\subsection*{Problem 1. The first-order change of an excited state}

Let $H$ be a Hermitian matrix in a finite orthonormal basis that does not move with the nuclei. It contains the electronic energy and the nuclear repulsion, and it depends smoothly on real nuclear coordinates $x,y,\dots$ Its orthonormal eigenvectors obey $H|J\rangle=E_J|J\rangle$. The level $E_I$ of interest, ground or excited, is nondegenerate at the geometry considered. Write $H^x=\partial_xH$, $H^{xy}=\partial_x\partial_yH$ and $h^x_{JI}=\langle J|H^x|I\rangle$. Find $\partial_xE_I$ and $|\partial_xI\rangle$.

\medskip\noindent\textbf{Solution.}

\paragraph{Why the derivatives exist.} A nondegenerate eigenvalue is a simple root of the characteristic polynomial. By the implicit function theorem it is smooth, and its eigenvector can be chosen smooth too. Differentiating the eigenvalue equation gives
\begin{equation}\label{eq:first}
(H-E_I)|\partial_xI\rangle=-(H^x-\partial_xE_I)|I\rangle .
\end{equation}

\paragraph{The state need not be the lowest.} Multiplication by $\langle I|$ annihilates the left side, because $\langle I|$ is a left eigenvector of $H$. What remains is the Hellmann--Feynman theorem,
\begin{equation}\label{eq:grad}
\partial_xE_I=h^x_{II}.
\end{equation}
The position of $E_I$ in the spectrum has not entered.

\paragraph{Two quantities called coupling.} Multiplication of \eqref{eq:first} by $\langle J|$ with $J\ne I$ gives
\begin{equation}\label{eq:nac}
d^x_{JI}\equiv\langle J|\partial_xI\rangle=\frac{h^x_{JI}}{E_I-E_J}.
\end{equation}
The interstate coupling $h^x_{JI}$ is bounded by the norm of $H^x$. The derivative coupling $d^x_{JI}$ carries the inverse gap as well.

\paragraph{The component that is left open.} Equation \eqref{eq:first} does not fix $\langle I|\partial_xI\rangle$. Differentiating $\langle I|I\rangle=1$ shows that its real part vanishes, so it equals $ia_x$ with $a_x$ real. Multiplying $|I\rangle$ by a phase $e^{i\chi}$ adds $\partial_x\chi$ to $a_x$. By completeness,
\begin{equation}\label{eq:state}
|\partial_xI\rangle=ia_x|I\rangle+\sum_{J\ne I}|J\rangle\frac{h^x_{JI}}{E_I-E_J}.
\end{equation}

\subsection*{Problem 2. The Hessian}

Under the same premises, find $\partial_x\partial_yE_I$ and the sign with which each other state contributes to a curvature.

\medskip\noindent\textbf{Solution.}

\paragraph{Where the factor 2 comes from.} Differentiate \eqref{eq:grad} with respect to $y$. The derivative acts on the matrix, on the bra and on the ket, and the last two terms are complex conjugates:
\begin{equation}\label{eq:three}
\partial_x\partial_yE_I=\langle I|H^{xy}|I\rangle+2\,\mathrm{Re}\,\langle I|H^x|\partial_yI\rangle .
\end{equation}
Insert \eqref{eq:state}, written for $y$. The phase term contributes $2\,\mathrm{Re}(ia_yh^x_{II})$, which is zero because $h^x_{II}$ is real. Hence
\begin{equation}\label{eq:hess}
\partial_x\partial_yE_I=\langle I|H^{xy}|I\rangle+2\,\mathrm{Re}\sum_{J\ne I}\frac{h^x_{IJ}\,h^y_{JI}}{E_I-E_J}.
\end{equation}
The first term is the Hessian with the electronic state held fixed. The sum is the response of that state.

\paragraph{Why the real part is there.} Exchanging $x$ and $y$ turns each numerator into its complex conjugate, so the real part is symmetric in $x$ and $y$, as a Hessian must be. For real $H$ and real eigenvectors the symbol $\mathrm{Re}$ can be dropped.

\paragraph{The sum need not be formed.} The part of $|\partial_yI\rangle$ orthogonal to $|I\rangle$, call it $|u^y\rangle$, solves
\begin{equation}\label{eq:resp}
(H-E_I)|u^y\rangle=-\bigl(1-|I\rangle\langle I|\bigr)H^y|I\rangle ,\qquad \langle I|u^y\rangle=0,
\end{equation}
and it can replace $|\partial_yI\rangle$ in \eqref{eq:three}. One linear system per coordinate thus gives the whole Hessian. On the space orthogonal to $|I\rangle$ the matrix $H-E_I$ has the eigenvalues $E_J-E_I$. It is positive definite for the ground state and indefinite for a state with levels on both sides.

\paragraph{Which way a neighbour pushes.} For $x=y$ the term of state $J$ is $2|h^x_{IJ}|^2/(E_I-E_J)$. A coupled state above $I$ lowers the curvature, and a coupled state below raises it. If $E_J$ is nondegenerate too, the term of $I$ in the curvature of $J$ has the same size and the opposite sign, so the pair cancels in the sum of the two curvatures.

\paragraph{Along which direction.} In the real case collect the couplings into a vector $\mathbf v=(h^x_{IJ},h^y_{IJ},\dots)$. Along a unit vector $\mathbf e$, state $J$ contributes $2(\mathbf v\cdot\mathbf e)^2/(E_I-E_J)$. It therefore leaves the curvature unchanged in every direction orthogonal to $\mathbf v$.

\subsection*{Problem 3. Two states and one mode}

Let $q$ be a mass-weighted normal coordinate with reference angular frequency $\omega_0$. Put $Q=q\sqrt{\omega_0/\hbar}$ and $\omega=\hbar\omega_0$. Then $Q$ is dimensionless, $\omega$ and all curvatures are energies, the nuclear kinetic energy is $-\frac12\omega\,\partial_Q^2$ and the reference potential is $\frac12\omega Q^2$. Suppose that a unitary symmetry operation $U$ with $U^2=1$ reverses the mode, $UH(Q)U=H(-Q)$. At $Q=0$ two nondegenerate states $|1\rangle$ and $|2\rangle$ have opposite parity under $U$ and the gap $\Delta=E_2-E_1>0$. Construct a two-state model and find its curvatures at $Q=0$.

\medskip\noindent\textbf{Solution.}

\paragraph{What symmetry supplies.} Use the states at $Q=0$ as a fixed basis, with parities $p_a=\pm1$. The symmetry relation gives $H_{ab}(-Q)=p_ap_bH_{ab}(Q)$. The diagonal elements are even in $Q$, so both gradients vanish at $Q=0$. The off-diagonal element is odd and begins as $\lambda Q$ with $\lambda=h^Q_{12}$. We take it to be nonzero and choose the phase of $|2\rangle$ so that $\lambda>0$.

\paragraph{What is added as a premise.} The model leaves out all other states, takes the coupling to be linear in $Q$, and gives both diagonal elements the reference potential:
\begin{equation}\label{eq:model}
H(Q)=\begin{pmatrix}E_1+\frac12\omega Q^2&\lambda Q\\ \lambda Q&E_2+\frac12\omega Q^2\end{pmatrix}.
\end{equation}
From here on $E_1$ and $E_2$ are the energies at $Q=0$, and the eigenvalues of \eqref{eq:model} are called $V_1(Q)$ and $V_2(Q)$.

\paragraph{The curvatures from the Hessian formula.} In \eqref{eq:hess} the first term is $\omega$ for both states and the sum has one term. With $k_a=V_a''(0)$,
\begin{equation}\label{eq:curv}
k_1=\omega-\frac{2\lambda^2}{\Delta},\qquad k_2=\omega+\frac{2\lambda^2}{\Delta}.
\end{equation}
The lower state is softened and the upper state stiffened. By \eqref{eq:nac}, the lower state acquires the admixture $-(\lambda/\Delta)Q\,|2\rangle$ to first order in $Q$, and this admixture is the source of the softening.

\paragraph{The same from the eigenvalues.} The quadratic secular equation has the roots
\begin{equation}\label{eq:surf}
V_{1,2}=\frac{E_1+E_2}{2}+\frac{\omega Q^2}{2}\mp\frac{G}{2},\qquad G(Q)=\sqrt{\Delta^2+4\lambda^2Q^2},
\end{equation}
where $G=V_2-V_1$ is the gap at $Q$. Expanding the root gives
\begin{equation}\label{eq:series}
V_1=E_1+\frac12\Bigl(\omega-\frac{2\lambda^2}{\Delta}\Bigr)Q^2+\frac{\lambda^4}{\Delta^3}Q^4+O(Q^6).
\end{equation}

\paragraph{What has to be small.} The expansion parameter is $2\lambda Q/\Delta$. The curvatures \eqref{eq:curv} are derivatives at $Q=0$ and hold for any $\lambda$ in the model. A small gap limits the range of the series instead: $G$ has branch points at $Q=\pm i\Delta/(2\lambda)$, so the radius of convergence is $\Delta/(2\lambda)$.

\subsection*{Problem 4. When the symmetric geometry gives way}

Find the minima of the lower surface of \eqref{eq:model}. Use the ratio $\eta=2\lambda^2/(\omega\Delta)$, in terms of which $k_{1,2}=\omega(1\mp\eta)$.

\medskip\noindent\textbf{Solution.}

\paragraph{A positive curvature does not by itself exclude a distant minimum.} To settle this, differentiate \eqref{eq:surf} at general $Q$:
\begin{equation}\label{eq:slope}
V_1'=Q\Bigl(\omega-\frac{2\lambda^2}{G}\Bigr),\qquad V_1''=\omega-\frac{2\lambda^2\Delta^2}{G^3}.
\end{equation}
For $Q\ne0$ we have $G>\Delta$. If $\eta\le1$, the bracket is then positive, and $Q=0$ is the single minimum. This includes $\eta=1$, where the quartic term of \eqref{eq:series} confines the motion.

\paragraph{The threshold.} If $\eta>1$, the origin is a maximum along $Q$. The minimum therefore leaves the symmetric geometry if and only if
\begin{equation}\label{eq:crit}
\lambda^2>\frac{\omega\Delta}{2}.
\end{equation}

\paragraph{The two wells.} The bracket in \eqref{eq:slope} vanishes at $G=2\lambda^2/\omega=\eta\Delta$. Solving for $Q$ gives minima at $\pm Q_0$. Substitution into \eqref{eq:surf} and \eqref{eq:slope} gives the barrier $B=V_1(0)-V_1(Q_0)$ and the curvature in a well:
\begin{equation}\label{eq:wells}
Q_0^2=\frac{\Delta}{2\omega}\Bigl(\eta-\frac1\eta\Bigr),\qquad
B=\frac{\Delta(\eta-1)^2}{4\eta},\qquad
V_1''(Q_0)=\omega\Bigl(1-\frac1{\eta^2}\Bigr).
\end{equation}
All three go to zero as $\eta$ approaches 1 from above.

\paragraph{What is broken.} The surface $V_1$ remains even in $Q$. The operation $U$ carries one well into the other, so the geometry of either well lacks that symmetry. The upper surface has $V_2''=\omega+2\lambda^2\Delta^2/G^3>0$ and keeps its minimum at $Q=0$.

\subsection*{Problem 5. The coupling from energies alone}

Obtain $\lambda$ from the gap $G(Q)$ of the model. Then find what the same prescription returns for the full matrix of Problem 1, with the symmetry of Problem 3 retained.

\medskip\noindent\textbf{Solution.}

\paragraph{Why the gap is squared.} The potential $\frac12\omega Q^2$ cancels in the difference $V_2-V_1$, and squaring removes the root: $G^2=\Delta^2+4\lambda^2Q^2$. Thus
\begin{equation}\label{eq:extract}
\lambda^2=\frac18\frac{d^2(G^2)}{dQ^2}=\frac{G(Q)^2-\Delta^2}{4Q^2}.
\end{equation}
In the model the last form holds for a displacement $Q\ne0$ of any size. The energies leave the sign of $\lambda$ open, since replacing $|2\rangle$ by $-|2\rangle$ reverses it.

\paragraph{What else the gap contains.} For the full matrix, separate the mutual term of the pair from the rest of \eqref{eq:hess}:
\begin{equation}\label{eq:rest}
k_{1,2}=b_{1,2}\mp\frac{2\lambda^2}{\Delta},\qquad
b_a=\langle a|H^{QQ}|a\rangle+2\sum_{J\ne1,2}\frac{|h^Q_{aJ}|^2}{E_a-E_J}.
\end{equation}
Symmetry makes $G'(0)=0$, so the second derivative of $G^2$ at the origin is $2\Delta(k_2-k_1)$. With $\delta=b_2-b_1$, the prescription returns an apparent coupling
\begin{equation}\label{eq:app}
\lambda_{\mathrm{app}}^2\equiv\frac18\frac{d^2(G^2)}{dQ^2}\bigg|_{Q=0}=\lambda^2+\frac{\Delta\,\delta}{4}.
\end{equation}
The two curvatures cannot determine the three quantities $b_1$, $b_2$ and $\lambda^2$. Equation \eqref{eq:extract} closes the count with the premise $b_1=b_2$.

\paragraph{How the error propagates.} By \eqref{eq:rest}, the lower curvature is negative when $\lambda^2>b_1\Delta/2$. If $b_1$ is known but $\lambda_{\mathrm{app}}$ is used for $\lambda$, the predicted curvature is $b_1-2\lambda_{\mathrm{app}}^2/\Delta=k_1-\delta/2$.

\subsection*{Problem 6. From curvature to level spacing}

For the model \eqref{eq:model} with $\eta<1$, find the harmonic vibrational quanta on the two surfaces. Compare the lower one with the level spacing of the coupled problem $-\frac12\omega\,\partial_Q^2+H(Q)$. Take $\Delta>\omega$, with $\Delta/\omega$ not an integer.

\medskip\noindent\textbf{Solution.}

\paragraph{The curvature is not the quantum.} The coupling changes the potential and leaves the coefficient of the kinetic energy at $\omega$. The oscillator $-\frac12\omega\,\partial_Q^2+\frac12k_aQ^2$ has the quantum $\Omega_a=\sqrt{\omega k_a}$, so
\begin{equation}\label{eq:quanta}
\Omega_{1,2}=\omega\sqrt{1\mp\eta}=\omega\mp\frac{\lambda^2}{\Delta}+O(\lambda^4).
\end{equation}
At leading order the quantum shifts by half as much as the curvature.

\paragraph{The denominators when the nuclei move.} Use the products $|a,n\rangle$ of the fixed electronic states with the eigenstates of the reference oscillator. Their uncoupled energies are $E_a+\omega(n+\frac12)$, and $\langle n+1|Q|n\rangle=\sqrt{(n+1)/2}$. The coupling connects $|1,n\rangle$ with $|2,n\pm1\rangle$. Nondegenerate second-order perturbation theory shifts its energy by
\begin{equation}\label{eq:shift}
-\frac{\lambda^2}{2}\Bigl(\frac{n+1}{\Delta+\omega}+\frac{n}{\Delta-\omega}\Bigr).
\end{equation}
The interval between $n=0$ and $n=1$ is therefore
\begin{equation}\label{eq:interval}
\varepsilon=\omega-\frac{\lambda^2\Delta}{\Delta^2-\omega^2}+O(\lambda^4).
\end{equation}
At order $\lambda^2$ this softening is that of \eqref{eq:quanta} multiplied by $1/(1-\omega^2/\Delta^2)$. The two agree in the limit $\omega/\Delta\to0$.

\paragraph{Without expanding in the coupling.} Each coupling step changes both the electronic state and the parity of $n$. The basis splits into the chain $|1,0\rangle,|2,1\rangle,|1,2\rangle,\dots$ and the chain $|2,0\rangle,|1,1\rangle,|2,2\rangle,\dots$ With energies measured from $E_1$, each chain gives a symmetric tridiagonal matrix,
\begin{equation}\label{eq:chain}
M_{nn}=\omega\bigl(n+\tfrac12\bigr)+\frac{\Delta}{2}\bigl[1\mp(-1)^n\bigr],\qquad
M_{n,n+1}=\lambda\sqrt{\frac{n+1}{2}},
\end{equation}
where the upper sign belongs to the first chain. The interval $\varepsilon$ is the lowest eigenvalue of the second matrix minus the lowest eigenvalue of the first.

\subsection*{Problem 7. A model of the pyrazine $S_1/S_2$ pair and mode 10a}

Every symmetry label and parameter of this model is assumed, and the results belong to the model, not to the molecule. Assume the point group $D_{2h}$, a ground state $S_0$ of species $A_g$, and excited states $S_1=|1\rangle$ of species $B_{3u}$ and $S_2=|2\rangle$ of species $B_{2u}$. Let $Q$ be the coupling mode 10a, with the assumed species $B_{1g}$. Here $x,y,z$ denote Cartesian axes, and $B_{3u}$, $B_{2u}$ and $B_{1g}$ transform like $x$, $y$ and $xy$. Use \eqref{eq:model} with the assumed values $\omega=0.12$ eV, $\Delta=0.9$ eV and $\lambda=0.2$ eV.

(a) Which of the three states does the mode couple? (b) Find the curvatures and decide whether $S_1$ keeps its symmetry. (c) Find the lowest vibrational interval. (d) Test \eqref{eq:extract} against an assumed extra curvature $\delta=0.02$ eV in the second diagonal element. (e) With $\delta=0$ again, add a dimensionless totally symmetric coordinate $X$ that contributes $\frac12\omega_tX^2+\kappa_aX$ to diagonal element $a$. Assume $\omega_t=0.08$ eV, $\kappa_1=-0.1$ eV and $\kappa_2=0.12$ eV, and repeat the stability test.

\medskip\noindent\textbf{Solution.}

\paragraph{(a) The ground state drops out.} The matrix $H^Q$ transforms like $Q$. An element $h^Q_{IJ}$ vanishes unless the product of the three species is totally symmetric. For $S_1$ and $S_2$ the product transforms like $x\cdot xy\cdot y$, which is totally symmetric. For $S_0$ with $S_1$ or $S_2$ it transforms like $y$ or $x$, so $S_0$ adds no term to either curvature along $Q$. The reflection $x\to-x$ serves as $U$: it reverses $Q$ and $S_1$ and leaves $S_2$ unchanged. A displacement along $Q$ preserves the operations that leave $xy$ unchanged, which form the group $C_{2h}$.

\paragraph{(b) Softened, but stable.} The response term is $2\lambda^2/\Delta=88.9$ meV, and \eqref{eq:curv} gives
\begin{equation}\label{eq:numbers}
k_1=31.1\ \mathrm{meV},\qquad k_2=209\ \mathrm{meV}.
\end{equation}
The ratio $\eta=0.741$ is below 1, so the minimum of $S_1$ along $Q$ stays at the $D_{2h}$ geometry. By \eqref{eq:crit}, breaking the symmetry would require a coupling above 0.232 eV at this gap, or a gap below $\Delta_c=2\lambda^2/\omega=0.667$ eV at this coupling.

\paragraph{(c) The harmonic quantum overstates the softening.} Equation \eqref{eq:quanta} gives $\Omega_1=61.1$ meV and $\Omega_2=158$ meV, against the reference quantum of 120 meV. Diagonalising \eqref{eq:chain} with 20 states per chain gives $\varepsilon=72.4$ meV, and 30 states give the same value to the figures shown. The interval thus lies between $\Omega_1$ and $\omega$. It is 40 percent below $\omega$, where the harmonic quantum is 49 percent below. The diagonalisation includes the higher powers of $Q$ in \eqref{eq:series} and the action of the kinetic energy on the $Q$-dependent electronic states, both of which $\Omega_1$ omits.

The harmonic quantum $\Omega_1$ falls to zero at the threshold $\lambda=0.232$ eV, while the interval $\varepsilon$ from \eqref{eq:chain} passes through it smoothly and stays finite. The figure shows both against the coupling at fixed $\omega=0.12$ eV and $\Delta=0.9$ eV, together with the second-order result \eqref{eq:interval}; beyond the threshold $\Omega_1$ is not real and is drawn as zero. The three curves nearly coincide at weak coupling, but at the assumed $\lambda=0.2$ eV the second-order result is closer to $\varepsilon$ than $\Omega_1$ is.

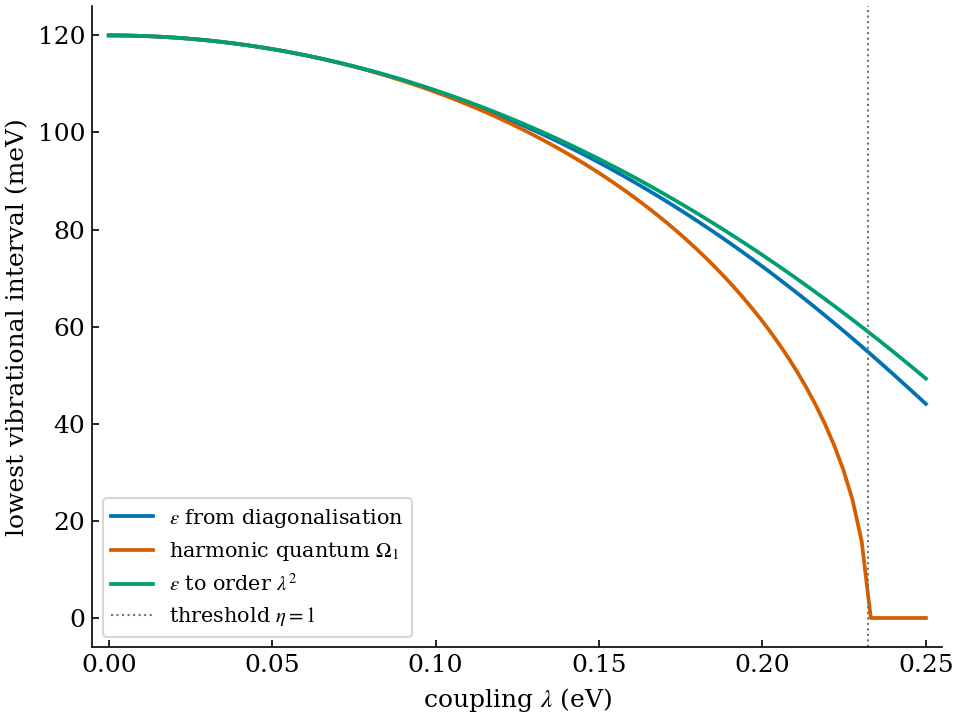

\paragraph{(d) A small error in the coupling is a larger one in the curvature.} With $\delta=0$ the gap at $Q=1$ is 0.985 eV, and \eqref{eq:extract} returns the assumed $\lambda$. With the extra curvature, \eqref{eq:app} gives $\lambda_{\mathrm{app}}=0.211$ eV, which is too large by 5.5 percent. The true $k_1$ is unchanged, because $b_1=\omega$ still holds. The value predicted from $\lambda_{\mathrm{app}}$ is 21.1 meV, too small by 32 percent.

\paragraph{(e) The test needs the gap at the relaxed geometry.} On the line $Q=0$ the gap becomes
\begin{equation}\label{eq:tuned}
\Delta(X)=\Delta+(\kappa_2-\kappa_1)X ,
\end{equation}
and the formulas above apply at each $X$ with $\Delta(X)>0$. The coordinate $X$ does not couple the two states, so $h^X_{12}=0$, and $H^{XQ}=0$ as well. By \eqref{eq:hess}, the Hessian of state $a$ on this line is diagonal, with the entries $\omega_t$ and $k_a=\omega\mp2\lambda^2/\Delta(X)$. By \eqref{eq:grad}, state $a$ is stationary at $X_a=-\kappa_a/\omega_t$.

\begin{center}
\begin{tabular}{lccccc}
Geometry & $X$ & $\Delta(X)$ (eV) & $\eta$ & $k_1$ (meV) & $k_2$ (meV)\\
\hline
$S_1$ stationary & $1.25$ & $1.175$ & $0.567$ & $51.9$ & $188$\\
Reference & $0$ & $0.9$ & $0.741$ & $31.1$ & $209$\\
$S_2$ stationary & $-1.50$ & $0.570$ & $1.17$ & $-20.4$ & $260$
\end{tabular}
\end{center}

Relaxation in $S_1$ widens the gap and weakens the softening. Both Hessian entries of $S_1$ are positive at $X_1$, so this point is a minimum of $D_{2h}$ symmetry, with a harmonic 10a quantum of 78.9 meV. Motion in the opposite direction narrows the gap. The curvature $k_1$ changes sign at $X=-1.06$, where $\Delta(X)=\Delta_c$. It diverges to $-\infty$ as $X$ approaches $-4.09$ from above, where the two levels meet and the premise of nondegeneracy ends.

The minimum of $S_2$ at $X_2$ lies between these two values. At this fixed $X$, the cut through the $S_1$ surface along mode 10a is a double well. By \eqref{eq:wells} its two $C_{2h}$ minima lie at $Q=\pm0.864$, have the curvature 32.3 meV, and are separated by a barrier of 3.50 meV.